\section*{Continued modification after the reactant is shut off}

\subsection*{Statement}

A planar modified layer of thickness $x$ has grown under diffusion control. Its outer surface was held at the dissolved reactant concentration $C_0$, and the reaction front consumes every reactant molecule that reaches it. Let $N$ be the number of reactant molecules bound per unit volume of new modified layer. When the supply stops, the dissolved reactant keeps feeding the front. To leading order in $C_0/N$, the final added thickness $\delta$ is
\begin{equation}
\delta_{\rm seal}=\frac{C_0x}{2N},\qquad
\delta_{\rm sink}=\frac{C_0x}{6N}.
\label{main}
\end{equation}
The first value holds for a sealed outer surface, the second for an outer surface that is a perfect sink during the purge. In the second case two thirds of the stored reactant escapes.

\paragraph{Conventions and premises.} The coordinate $z$ runs from the outer surface ($z=0$) to the front ($z=X$) and is fixed to the layer material; new layer forms at the front. All amounts are per unit area. The dissolved concentration $c(z,t)$ obeys
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2},\qquad
c(X,t)=0,\qquad
N\frac{dX}{dt}=-D\left.\frac{\partial c}{\partial z}\right|_{z=X},
\label{model}
\end{equation}
with constant $D$ and $N$. There is no trapping, and no layer is removed during the dose or the purge. Thicknesses refer to the modified layer, not to the solid it replaces.

\subsection*{Problem 1. The stored reactant at shut-off}

A dose at constant $C_0$ starts with no modified layer. Find the concentration profile when the thickness is $x$, the stored amount $S_0=\int_0^x c\,dz$ and the first moment $M_0=\int_0^x z\,c\,dz$.

\paragraph{Result.} For $C_0/N\to0$ the profile is linear, and
\begin{equation}
c=C_0\left(1-\frac zx\right),\qquad S_0=\frac{C_0x}{2},\qquad M_0=\frac{C_0x^2}{6}.
\label{moments}
\end{equation}

\paragraph{Solution.} With $t$ counted from the start of the dose, try $X=2\lambda\sqrt{Dt}$ and
\begin{equation}
c=C_0\left[1-\frac{\operatorname{erf}\!\left(z/2\sqrt{Dt}\right)}{\operatorname{erf}\lambda}\right].
\label{similarity}
\end{equation}
This function solves the diffusion equation, equals $C_0$ at $z=0$ and vanishes at $z=X$. The front condition in (\ref{model}) becomes
\begin{equation}
\frac{C_0}{N}=\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda .
\label{lambda}
\end{equation}
The right side rises from zero with $\lambda$, so each $C_0/N$ fixes one positive $\lambda$, and $C_0/N\to0$ gives $\lambda\to0$. At thickness $x$ the ratio in (\ref{similarity}) is $\operatorname{erf}(\lambda z/x)/\operatorname{erf}\lambda$. Since $\operatorname{erf}u=2u/\sqrt\pi+O(u^3)$, it tends to $z/x$. Integration of the linear profile gives (\ref{moments}).

For finite $\lambda$ write $S_0=m_0C_0x$ and $M_0=m_1C_0x^2$, where
\begin{equation}
m_j=\int_0^1 s^j\left[1-\frac{\operatorname{erf}(\lambda s)}{\operatorname{erf}\lambda}\right]ds,\qquad j=0,1.
\label{mj}
\end{equation}
The error function is concave for positive argument, so $\operatorname{erf}(\lambda s)\ge s\operatorname{erf}\lambda$ on $0\le s\le1$. Hence $m_0\le1/2$ and $m_1\le1/6$.

\subsection*{Problem 2. Two balances with a moving front}

Let $S(t)=\int_0^Xc\,dz$ and $M(t)=\int_0^Xz\,c\,dz$. Find how they change together with $X$, whatever the condition at the outer surface.

\paragraph{Result.}
\begin{equation}
\frac{d}{dt}\left(S+NX\right)=-D\left.\frac{\partial c}{\partial z}\right|_{z=0},
\qquad
\frac{d}{dt}\left(M+\frac{NX^2}{2}\right)=D\,c(0,t).
\label{balances}
\end{equation}

\paragraph{Solution.} Differentiation of the upper limit contributes $c(X,t)\,dX/dt$ to $dS/dt$ and $X$ times this to $dM/dt$. Both vanish because $c(X,t)=0$. The diffusion equation then gives
\begin{equation}
\frac{dS}{dt}=D\left[\frac{\partial c}{\partial z}\right]_0^X,
\qquad
\frac{dM}{dt}=D\left[z\frac{\partial c}{\partial z}-c\right]_0^X .
\end{equation}
At the front, $D\,\partial c/\partial z=-N\,dX/dt$. Therefore
\begin{equation}
\frac{dS}{dt}=-N\frac{dX}{dt}-D\left.\frac{\partial c}{\partial z}\right|_{z=0},
\qquad
\frac{dM}{dt}=-NX\frac{dX}{dt}+D\,c(0,t),
\end{equation}
which is (\ref{balances}). No assumption about the size of $C_0/N$ has entered.

\subsection*{Problem 3. Sealed outer surface}

At shut-off the outer surface becomes impermeable. Find the final added thickness.

\paragraph{Result.} $\delta_{\rm seal}=S_0/N=m_0C_0x/N$, which tends to $C_0x/(2N)$ in the sense that the ratio of the two tends to one as $C_0/N\to0$.

\paragraph{Solution.} Reset $t=0$ to shut-off. A sealed surface has $\partial c/\partial z=0$ at $z=0$, so $S+NX$ keeps its initial value $S_0+Nx$. Since $S\ge0$, the front stays below $L=x+S_0/N$. By the comparison principle, $c$ lies below the solution with the same initial profile on the fixed interval $0<z<L$, sealed at $0$ and zero at $L$. All decay rates of that solution are positive, so $c\to0$ and $S\to0$. The whole stored amount has then reacted:
\begin{equation}
N\delta_{\rm seal}=S_0 .
\end{equation}
Inserting $S_0$ from Problem 1 completes the proof.

\subsection*{Problem 4. Perfect sink during the purge}

At shut-off the outer surface is set to $c(0,t)=0$ and held there. Find the final added thickness and the fraction of the stored reactant that escapes.

\paragraph{Result.}
\begin{equation}
\delta_{\rm sink}=x\left(\sqrt{1+\frac{2m_1C_0}{N}}-1\right)
=\frac{C_0x}{6N}\left[1+O\!\left(\frac{C_0}{N}\right)\right],
\label{sink}
\end{equation}
and the escaped fraction tends to $2/3$ as $C_0/N\to0$.

\paragraph{Solution.} The second balance in (\ref{balances}) now has a vanishing right side, so $M+NX^2/2$ is conserved. Reactant leaves through the outer surface, so $S+NX$ cannot grow and the front again stays below $L$. Comparison with the interval $0<z<L$, with zero concentration at both ends, gives $c\to0$ and $M\to0$. Hence
\begin{equation}
\frac N2\left[(x+\delta_{\rm sink})^2-x^2\right]=M_0=m_1C_0x^2 .
\end{equation}
The positive root is (\ref{sink}). Its expansion uses $m_1=1/6+O(\lambda^2)$ and $\lambda^2=O(C_0/N)$, which follow from the odd power series of the error function.

The front has consumed $N\delta_{\rm sink}$, to leading order $C_0x/6$. Of the stored $C_0x/2$, the remainder $C_0x/3$ has escaped, and
\begin{equation}
\frac{C_0x/3}{C_0x/2}=\frac23 .
\end{equation}

The factor $1/6$ also has a local meaning. With the front held at $x$, a molecule that starts at $z$ reaches the front before the outer surface with probability $z/x$. The weight $z/x$ on the linear profile gives $\int_0^xC_0(1-z/x)(z/x)\,dz=C_0x/6$.

\subsection*{Problem 5. Finite release rate at the outer surface}

During the purge, dissolved reactant leaves at the rate $k\,c(0,t)$ per unit area, and none returns. Find the added thickness to leading order in $C_0/N$ at fixed $B=kx/D$.

\paragraph{Result.}
\begin{equation}
\delta=\frac{C_0x}{N}\,\frac{3+B}{6(1+B)},\qquad
\frac{\mbox{escaped}}{\mbox{stored}}=\frac{2B}{3(1+B)} .
\label{robin}
\end{equation}

\paragraph{Solution.} The surface condition is $D\,\partial c/\partial z=k\,c$ at $z=0$. Multiply the first balance by $D$, the second by $k$, and add. The terms in $c(0,t)$ cancel, so
\begin{equation}
DS+kM+NDX+\frac{NkX^2}{2}
\end{equation}
is conserved. The comparison argument applies with this surface condition, and $S$ and $M$ tend to zero. Division by $D$ gives
\begin{equation}
(1+B)\,\delta+\frac{B\,\delta^2}{2x}=\left(m_0+Bm_1\right)\frac{C_0x}{N}.
\label{quadratic}
\end{equation}
Since $\delta/x=O(C_0/N)$, the quadratic term is of second order. With $m_0\to1/2$ and $m_1\to1/6$ the first part of (\ref{robin}) follows. Subtracting $N\delta$ from $C_0x/2$ leaves $C_0xB/[3(1+B)]$, which gives the second part.

The limit $B\to0$ returns the sealed surface, and $B\to\infty$ returns the perfect sink. The escaped fraction rises with $B$ from zero towards $2/3$.

\subsection*{Problem 6. How the added thickness builds up}

Find the added thickness at time $t$ after shut-off for both limiting surfaces, to leading order in $C_0/N$ at fixed $\tau=Dt/x^2$.

\paragraph{Result.} $\delta(t)=(C_0x/N)\,F(\tau)$, with $q_n=(n+\frac12)\pi$ and
\begin{equation}
F_{\rm seal}=\frac12-2\sum_{n=0}^{\infty}\frac{(-1)^n}{q_n^3}\,e^{-q_n^2\tau},
\qquad
F_{\rm sink}=\frac16-\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2\tau}.
\label{time}
\end{equation}

\paragraph{Solution.} In both cases $\delta(t)\le S_0/N\le C_0x/(2N)$, so $X/x\to1$ as $C_0/N\to0$. The concentration can therefore be found to leading order on the fixed interval $0<s<1$, where $s=z/x$, starting from $C_0(1-s)$.

For the sealed surface the modes are $\cos q_ns$, and their initial coefficients are
\begin{equation}
2C_0\int_0^1(1-s)\cos(q_ns)\,ds=\frac{2C_0}{q_n^2}.
\end{equation}
Each mode integrates to $\sin q_n/q_n=(-1)^n/q_n$. This gives $S(t)$, and $N\delta=S_0-S(t)$ gives $F_{\rm seal}$.

For the sink the modes are $\sin n\pi s$, with initial coefficients $2C_0/(n\pi)$. Their first moments are $(-1)^{n+1}/(n\pi)$. To leading order the second balance reads $Nx\delta=M_0-M(t)$, which gives $F_{\rm sink}$.

The slowest terms decay with the times $4x^2/(\pi^2D)$ for the sealed surface and $x^2/(\pi^2D)$ for the sink. The sealed layer thus has a longest relaxation time four times that of the layer with a sink.

\subsection*{Problem 7. HF dissolved in ZrF$_4$ between half-cycles}

An HF half-cycle has converted the top of a ZrO$_2$ film into 5 nm of ZrF$_4$. The HF is shut off, and a purge precedes the removal half-cycle. The model reaction at the front is
\begin{equation}
\mathrm{ZrO_2+4\,HF\longrightarrow ZrF_4+2\,H_2O}.
\end{equation}
The water is assumed to leave without affecting the HF transport. The following parameters are also assumed: 16 ZrF$_4$ units per nm$^3$ of fluoride, 28 ZrO$_2$ units per nm$^3$ of oxide, $C_0=$ 1 HF molecule per nm$^3$, $D=$ 100 nm$^2$/s and, for a surface with finite release, $k=$ 20 nm/s. Find the fluoride added after shut-off and the oxide it consumes.

\paragraph{Result.} The model adds 0.0391 nm of fluoride under a sealed surface and 0.0130 nm under a perfect sink. The corresponding oxide losses are 0.0223 nm and 0.00744 nm.

\paragraph{Solution.} Each new ZrF$_4$ unit binds the fluorine of four HF molecules, so
\begin{equation}
N=4n_{\rm F},
\end{equation}
where $n_{\rm F}$ is the density of ZrF$_4$ units. Here $N=$ 64 nm$^{-3}$ and $C_0/N=$ 0.0156. The layer stores 2.50 HF molecules per nm$^2$ at shut-off. Equation (\ref{main}) gives the two fluoride thicknesses.

Under the sink, 1.67 molecules per nm$^2$ escape and 0.833 react. For the assumed finite release rate, $B=$ 1, and (\ref{robin}) gives an added thickness of 0.0260 nm.

One ZrO$_2$ unit is consumed for each ZrF$_4$ unit formed. With $n_{\rm O}$ the density of ZrO$_2$ units, the oxide loss is
\begin{equation}
\delta_{\rm ox}=\frac{n_{\rm F}}{n_{\rm O}}\,\delta .
\end{equation}

The leading-order values can be checked against the full moving-front results. Equation (\ref{lambda}) gives $\lambda=$ 0.0882, and the dose that grew the layer lasted $x^2/(4\lambda^2D)=$ 8.04 s. With $m_0$ and $m_1$ from (\ref{mj}), the added thicknesses are 0.03901 nm for the sealed surface and 0.01298 nm for the sink. The leading-order formulas exceed them by 0.13 and 0.34 per cent.

The duration of the purge decides how much of this conversion is complete when the removal half-cycle begins. Equation (\ref{time}) gives the following added fluoride thicknesses.

\begin{center}
\begin{tabular}{lcc}
Time after shut-off & Sealed surface (nm) & Perfect sink (nm)\\
\hline
0.05 s & 0.0145 & 0.0108\\
0.1 s & 0.0240 & 0.0127\\
0.5 s & 0.0388 & 0.0130\\
$t\to\infty$ & 0.0391 & 0.0130
\end{tabular}
\end{center}

At 0.1 s the sealed layer has completed 61.5 per cent of its added growth, and the layer with a sink 97.7 per cent. The final ratio $\delta/x$ is $C_0/(2N)$ or $C_0/(6N)$ and contains neither $x$ nor $D$. For fixed $C_0$ and $N$, a fluoride layer twice as thick therefore adds twice the thickness after shut-off and takes four times as long to reach the same fraction of it.

The added thicknesses for the two surfaces rise together at first, then the one under the sink levels off while the sealed layer keeps growing towards a final value three times as large. The curves follow (\ref{time}) for $x=$ 5 nm, $D=$ 100 nm$^2$/s and $C_0/N=$ 0.0156, and the horizontal lines mark the final values from (\ref{main}).

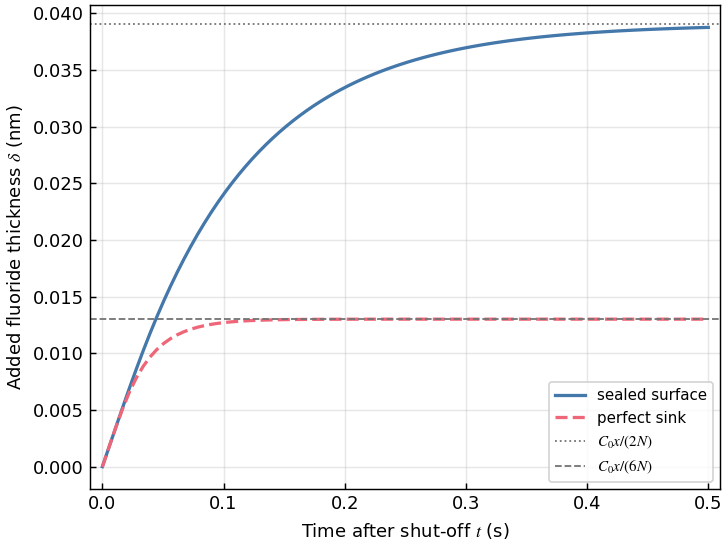

